# Pattern-induced temperature and oxide ripple

**Lecturer:** Here is the problem, with all its data.

> **Problem.** A model silicon wafer of thickness $h$ = 0.7 mm carries parallel stripes, alternately oxide-covered and bare silicon. Each stripe is $w$ = 10 mm wide. Lamps hold the wafer at a mean temperature of 900 °C. An oxide stripe absorbs more power per unit wafer area than a bare one, by an assumed $\Delta q$ = 10000 W/m². The assumed thermal conductivity at this temperature is $K$ = 30 W/(m K), and the assumed total hemispherical emissivity of each face is $\varepsilon$ = 0.7.
>
> New oxide grows on the bare stripes in the linear regime. Its rate constant has an assumed activation energy $E$ = 2.0 eV. At the edge of a bare stripe the new oxide reaches $X_0$ = 10 nm.
>
> (a) Find the temperature amplitude of the fundamental Fourier component.
> (b) Find the corresponding fractional oxide ripple, and the ripple in nanometres.
> (c) Find the temperature deviation at a stripe centre for the full step pattern.
> (d) Repeat (a) and (b) for stripes 20 mm wide with the same $\Delta q$.

The conventions are these. Flux $q$ is the power absorbed through both faces, divided by the area of one face. It includes radiation received from the chamber. An amplitude is half the distance from crest to trough.

The premises are a steady state throughout growth, a temperature uniform through the thickness, no heat loss to the gas, and a periodic pattern without wafer edges. $K$ and $\varepsilon$ are uniform and independent of temperature. The new oxide is taken to leave $q$ and $\varepsilon$ unchanged.

**Student:** I object to the uniform emissivity. By Kirchhoff's law, a stripe that absorbs more should also emit more.

**Lecturer:** Kirchhoff's law equates absorptance and emissivity at the same wavelength, direction and polarisation. The absorbed lamp power weights the absorptance with the lamp spectrum. The total emissivity weights it with the Planck spectrum at the wafer temperature. Different weights permit a nonzero $\Delta q$ together with equal total emissivities, and the problem assumes that case.

**Student:** And if the emissivities did differ?

**Lecturer:** Suppose the emissivity, averaged over the two faces, had a ripple $\varepsilon_1\cos(2\pi x/P)$. To first order the emitted flux would gain $2\sigma T_0^4\varepsilon_1\cos(2\pi x/P)$. You would replace the absorbed amplitude $q_1$ by $q_1-2\sigma T_0^4\varepsilon_1$ and keep the rest of the derivation. Here $\varepsilon_1=0$.

## The heat balance

**Student:** Then where does the formula come from?

**Lecturer:** Take a strip of wafer between $x$ and $x+dx$, with $x$ across the stripes. Per unit length along the stripes, the conducted heat flow is $-Kh\,dT/dx$. The strip therefore gains $Kh\,T''dx$ by conduction and $q\,dx$ by absorption. It loses $2\varepsilon\sigma T^4dx$ from its two faces. In the steady state

$$Kh\,\frac{d^2T}{dx^2}+q(x)-2\varepsilon\sigma T^4=0 .$$

Write $q=q_0+q_1\cos(2\pi x/P)$ and $T=T_0+\theta(x)$. The uniform part gives $q_0=2\varepsilon\sigma T_0^4$. With $T_0$ = 1173.15 K, this is 1.50 × 10⁵ W/m², so $\Delta q$ is 6.65 % of the mean absorbed flux.

The part linear in $\theta$ is

$$Kh\,\theta''-G\theta+q_1\cos\frac{2\pi x}{P}=0,\qquad G=8\varepsilon\sigma T_0^3 .$$

**Student:** Why eight? There are two faces and a fourth power.

**Lecturer:** The derivative of $2\varepsilon\sigma T^4$ is $2\cdot4\,\varepsilon\sigma T^3$. The two faces supply the 2 and the fourth power supplies the 4.

Now insert $\theta=\theta_1\cos(2\pi x/P)$. Two derivatives multiply the cosine by $-(2\pi/P)^2$, so

$$\boxed{\theta_1=\frac{q_1}{Kh(2\pi/P)^2+8\varepsilon\sigma T_0^3}}$$

**Student:** A differential equation also has homogeneous solutions. You dropped them.

**Lecturer:** They are $e^{x/\ell}$ and $e^{-x/\ell}$, with the thermal healing length

$$\ell=\sqrt{\frac{Kh}{8\varepsilon\sigma T_0^3}} .$$

No nonzero combination of them is periodic. The periodic pattern therefore sets both coefficients to zero.

## Part (a): the fundamental

**Student:** The stripes are 10 mm wide, so I put $P$ = 10 mm.

**Lecturer:** The pattern repeats after one oxide stripe and one bare stripe. That makes $P=2w$ = 20 mm. Your choice would give 0.723 K with the correct $q_1$, instead of the value we are about to find.

**Student:** Then $q_1$ is half of $\Delta q$, since an amplitude is half of crest to trough.

**Lecturer:** Half of $\Delta q$ is the amplitude of the square wave. Its fundamental is larger. Put $x=0$ at the centre of an oxide stripe, where the flux deviation is $+\Delta q/2$. The Fourier coefficient is

$$q_1=\frac{2}{P}\left[\int_{-P/4}^{P/4}\frac{\Delta q}{2}\cos\frac{2\pi x}{P}\,dx-\int_{P/4}^{3P/4}\frac{\Delta q}{2}\cos\frac{2\pi x}{P}\,dx\right]=\frac{2\,\Delta q}{\pi}.$$

Each integral has magnitude $\Delta q\,P/(2\pi)$, and the second is negative, so the two contributions add. Numerically, $q_1$ = 6370 W/m².

The two terms of the denominator are:

- Radiation: $G$ = 513 W/(m² K).
- Conduction: $Kh$ = 0.0210 W/K, and multiplication by $(2\pi/P)^2$ gives 2070 W/(m² K).

Dividing W/m² by W/(m² K) leaves kelvin:

$\theta_1$ = **2.46 K**.

**Student:** What did conduction do for us?

**Lecturer:** Without it, the amplitude would be $q_1/G$ = 12.4 K. At the actual amplitude, lateral conduction balances 80.2 % of $q_1$, and radiation balances the remaining 19.8 %.

**Student:** You still replaced a fourth power by a straight line.

**Lecturer:** Expand $(T_0+\theta)^4$ and divide the dropped terms by the retained $4T_0^3\theta$:

$$\frac{3\theta}{2T_0}+\frac{\theta^2}{T_0^2}+\frac{\theta^3}{4T_0^3}.$$

At the crest, $\theta=\theta_1$, this ratio is 0.32 %.

## Part (b): the oxide

**Student:** Does the oxide ripple apply to all stripes?

**Lecturer:** We calculate it for the new oxide on the bare stripes, where the problem states linear growth. Starting from bare silicon, the thickness after time $t$ is

$$X=C\,t\,e^{-E/(k_BT)},$$

where $C$ is independent of position and temperature. At fixed $t$,

$$\frac{1}{X}\frac{dX}{dT}=\frac{E}{k_BT^2}\quad\Rightarrow\quad\frac{\delta X}{X_0}=\frac{E}{k_BT_0^2}\,\theta .$$

The ripple obtained this way is fractional. Multiplication by $X_0$ turns it into a length.

The sensitivity $E/(k_BT_0^2)$ is 0.0169 K⁻¹. With the amplitude from part (a), the fractional ripple is **4.15 %**, or 0.415 nm.

**Student:** Where on the wafer would I find that difference?

**Lecturer:** Between the edge and the centre of a bare stripe. The cosine vanishes at the edge, so the temperature there is $T_0$ and the thickness is $X_0$. At the bare centre the cosine is $-1$. The centre is cooler, and its oxide is thinner by the amount just found.

## Part (c): the full step pattern

**Student:** But the flux jumps at each stripe edge. A single cosine has no jump.

**Lecturer:** So solve the same linear equation with the step source. Moving by $w$ reverses the source, hence $\theta(x+w)=-\theta(x)$. The profile is also even about the centre of an oxide stripe. Together these give $\theta(w/2)=-\theta(-w/2)=-\theta(w/2)$, so $\theta$ vanishes at the edges.

Inside the oxide stripe, $-Kh\,\theta''+G\theta=\Delta q/2$. The even solution that vanishes at $x=\pm w/2$ is

$$\theta(x)=\frac{\Delta q}{2G}\left[1-\frac{\cosh(x/\ell)}{\cosh(w/2\ell)}\right].$$

The healing length is $\ell$ = 6.40 mm. At the centre,

$$\theta_c=\frac{\Delta q}{2G}\left[1-\frac{1}{\cosh(w/2\ell)}\right],$$

which gives **2.37 K**. The oxide centre is hotter than $T_0$ by this amount, and the bare centre is cooler by the same amount.

**Student:** That is below your cosine amplitude. Adding more harmonics has reduced the answer?

**Lecturer:** At the centre the odd harmonics enter with alternating signs:

$$\theta_c=\frac{2\Delta q}{\pi}\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)\left[G+Kh(2n+1)^2(2\pi/P)^2\right]} .$$

The magnitudes decrease with $n$, and the second term is negative. The sum therefore lies below its first term, which is $\theta_1$.

For the bare centre, the linear oxide formula now gives a thickness deficit of 4.00 %. Keeping the full exponential gives

$$1-\exp\left[-\frac{E}{k_B}\left(\frac{1}{T_0-\theta_c}-\frac{1}{T_0}\right)\right],$$

or 3.93 %.

## Part (d): wider stripes

**Student:** I would use a shortcut: the ripple grows as $P^2$. Stripes twice as wide should then give four times the ripple.

**Lecturer:** First find the condition for that shortcut. Dropping $G$ from the denominator gives

$$\theta_{\rm fine}=\frac{q_1P^2}{4\pi^2Kh},\qquad \frac{\theta_{\rm fine}}{\theta_1}=1+\left(\frac{P}{2\pi\ell}\right)^2 .$$

The shortcut therefore requires $P\ll2\pi\ell$, at fixed $q_1$. The pattern must also be coarse enough for a temperature uniform through the thickness. At depth $z$ in the wafer, steady conduction of the fundamental obeys $\partial^2\theta/\partial z^2=(2\pi/P)^2\theta$, so $\theta$ varies over a depth $P/(2\pi)$. Uniformity requires $h\ll P/(2\pi)$. Together,

$$2\pi h\ll P\ll2\pi\ell .$$

Here $2\pi h$ = 4.40 mm and $2\pi\ell$ = 40.2 mm. The table uses the full formula for $\theta_1$ and the linear formula for the oxide, and lists the relative excess of the shortcut.

| Stripe width | $\theta_1$ | Fractional oxide ripple | Excess of the $P^2$ formula |
|---|---|---|---|
| 10 mm | 2.46 K | 4.15 % | 24.7 % |
| 20 mm | 6.18 K | 10.4 % | 98.9 % |

For the wider stripes the oxide ripple is 1.04 nm.

**Student:** So what is the increase, if it is not fourfold?

**Lecturer:** It is a factor of 2.51. Widening the stripes reduces the conduction term in the denominator but leaves the radiation term $G$ unchanged, so the amplitude grows less than the square law predicts.

How quickly does the $P^2$ formula fail as the stripes widen? The plot compares it with the full formula for $\theta_1$, at fixed $\Delta q$ = 10000 W/m², $h$ = 0.7 mm, $K$ = 30 W/(m K), $\varepsilon$ = 0.7 and a mean temperature of 900 °C. The curves nearly merge for the narrowest stripes, but at $P=2\pi\ell$ the shortcut already reaches the no-conduction limit $q_1/G$, while the full amplitude is only half of it.

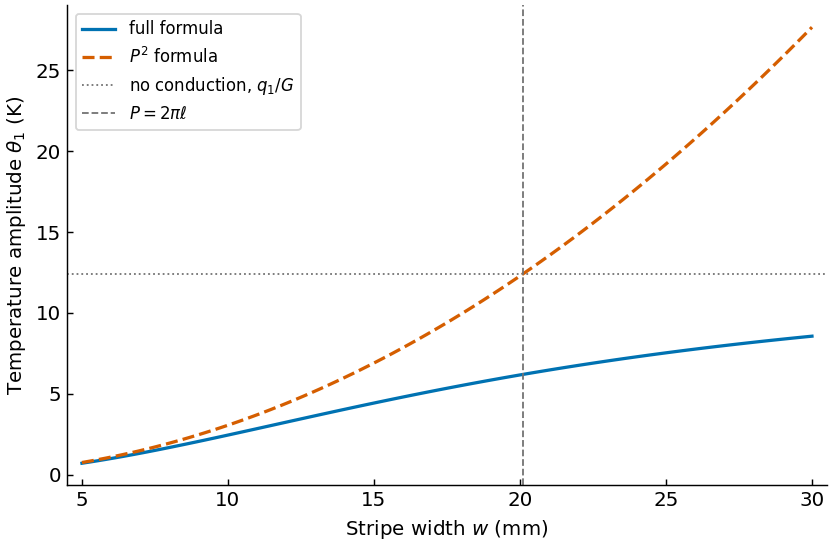

**Student:** And the step pattern? Does its centre temperature obey the same power law?

**Lecturer:** For $w\ll\ell$, with the temperature still uniform through the thickness, use $1-1/\cosh u\approx u^2/2$ with $u=w/(2\ell)$. Then

$$\theta_c\approx\frac{\Delta q\,w^2}{16Kh}.$$

Since $w=P/2$, this is again proportional to $P^2$. The coefficient differs from that of the fundamental because it contains all the harmonics.